Hi Nomvula,

You asked whether the ten-site sample can go into your resistance estimate as ten scatterers in series, or whether you have to carry the full matrix product. Carry the product. The plot below follows one tight-binding chain with random site energies (hopping 1.17 eV, clean leads) as it is built up site by site. Both curves use the same ten sites in the same order, and only the blue one keeps the phases.

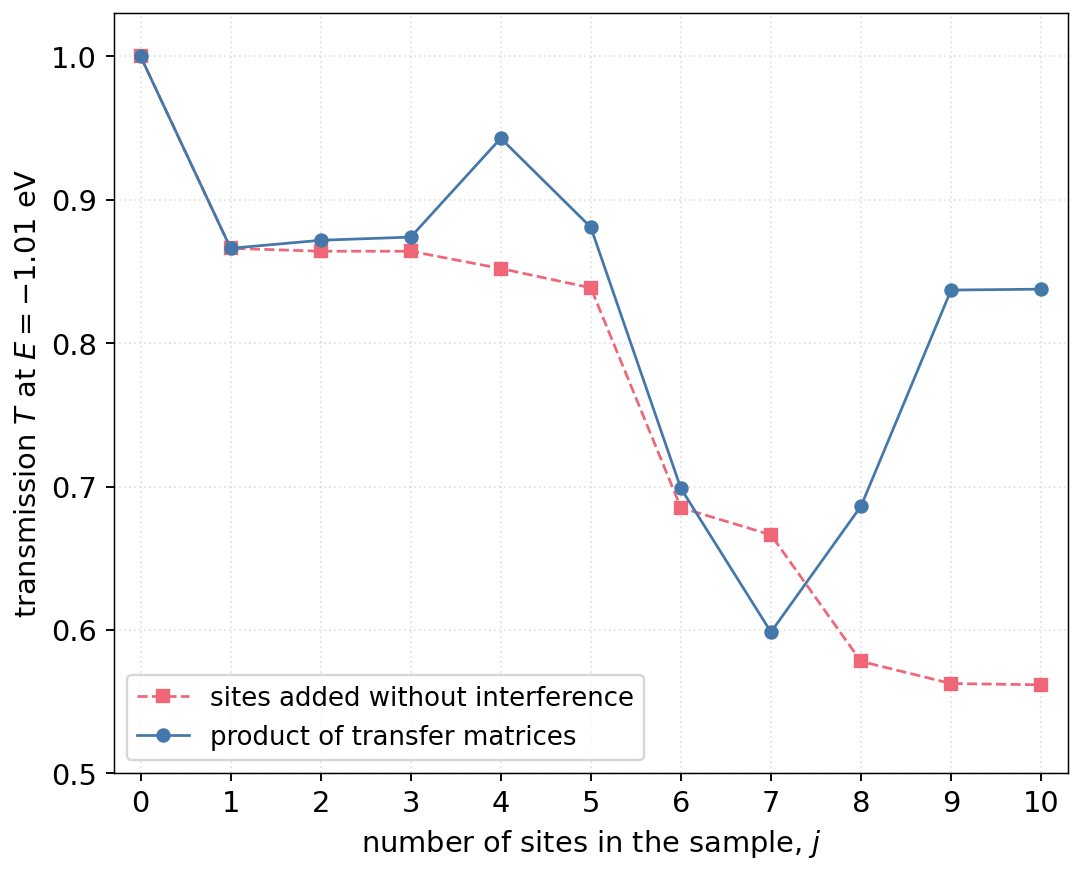

For your purpose, take the two points at $j = 10$ and convert each to $(1-T)/T$, the resistance of the sample without its contacts in units of $h/2e^2$. Salmon gives about 0.8 and blue about 0.2, so the series estimate is too high by a factor of four. If your number includes the contacts, the quantity is $1/T$ and the factor shrinks to about 1.5, which is still too much to ignore.

The plot also shows what one more matrix does. Suppose the chain so far transmits $T_1$ and reflects $R_1$, and the next site alone would transmit $T_2$ and reflect $R_2$. Together they give

$$T = \frac{T_1T_2}{\left|1-\sqrt{R_1R_2}\,e^{i\theta}\right|^2},$$

where $\theta$ is the phase a wave collects in one round trip between the two. The reflection probabilities fix only a window for the new $T$, and $\theta$ picks the place inside it.

Try it on the step from eight sites to nine. The blue curve starts from $T_1 \approx 0.69$, and the ninth site alone reflects 4.5 %. Putting $e^{i\theta} = \pm 1$ gives a window from 0.53 to 0.85. Now see where the blue point at $j = 9$ sits in that window: the round-trip phase there is almost the best possible, and a site that reflects on its own makes the chain markedly more transparent. The salmon curve can't do this. Its rule adds a positive $R/(1-R)$ to $(1-T)/T$ for every site, so it can only go down.

This is why the product has to carry a whole matrix and not just a running transmission. Two chains with the same $T$ after eight sites could end up anywhere in that window after the ninth, depending on the phase of what they reflect.

Two cautions before you reuse any of this:

- **Don't take the near-agreement at $j = 6$ as a licence to drop the phases for shorter pieces.** The seventh site alone reflects only 4 %, yet compare how far each curve falls when it is added. The blue drop is about five times the salmon one, and the curves change order. The phase information was there at six sites; it just happened not to show in $T$.

- **Don't turn the factor of four into a correction for other samples.** It belongs to this sequence of site energies at $E = -1.01$ eV. In 200 ten-site samples drawn with a disorder width of 2.67 eV, the typical transmission (the exponential of the mean $\ln T$) is 0.28, while the ohmic law gives 0.43. Interference therefore usually works against transmission at this length, and your sample, at three times the typical value, is a lucky one. In longer chains the same effect becomes localisation.

So for this sample, use the blue value at $j = 10$. If you later need a figure for the whole batch, average $\ln T$ over coherent products; the series rule won't give you that either.

Best,
Tomasz

Cost: a run of the calculation behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
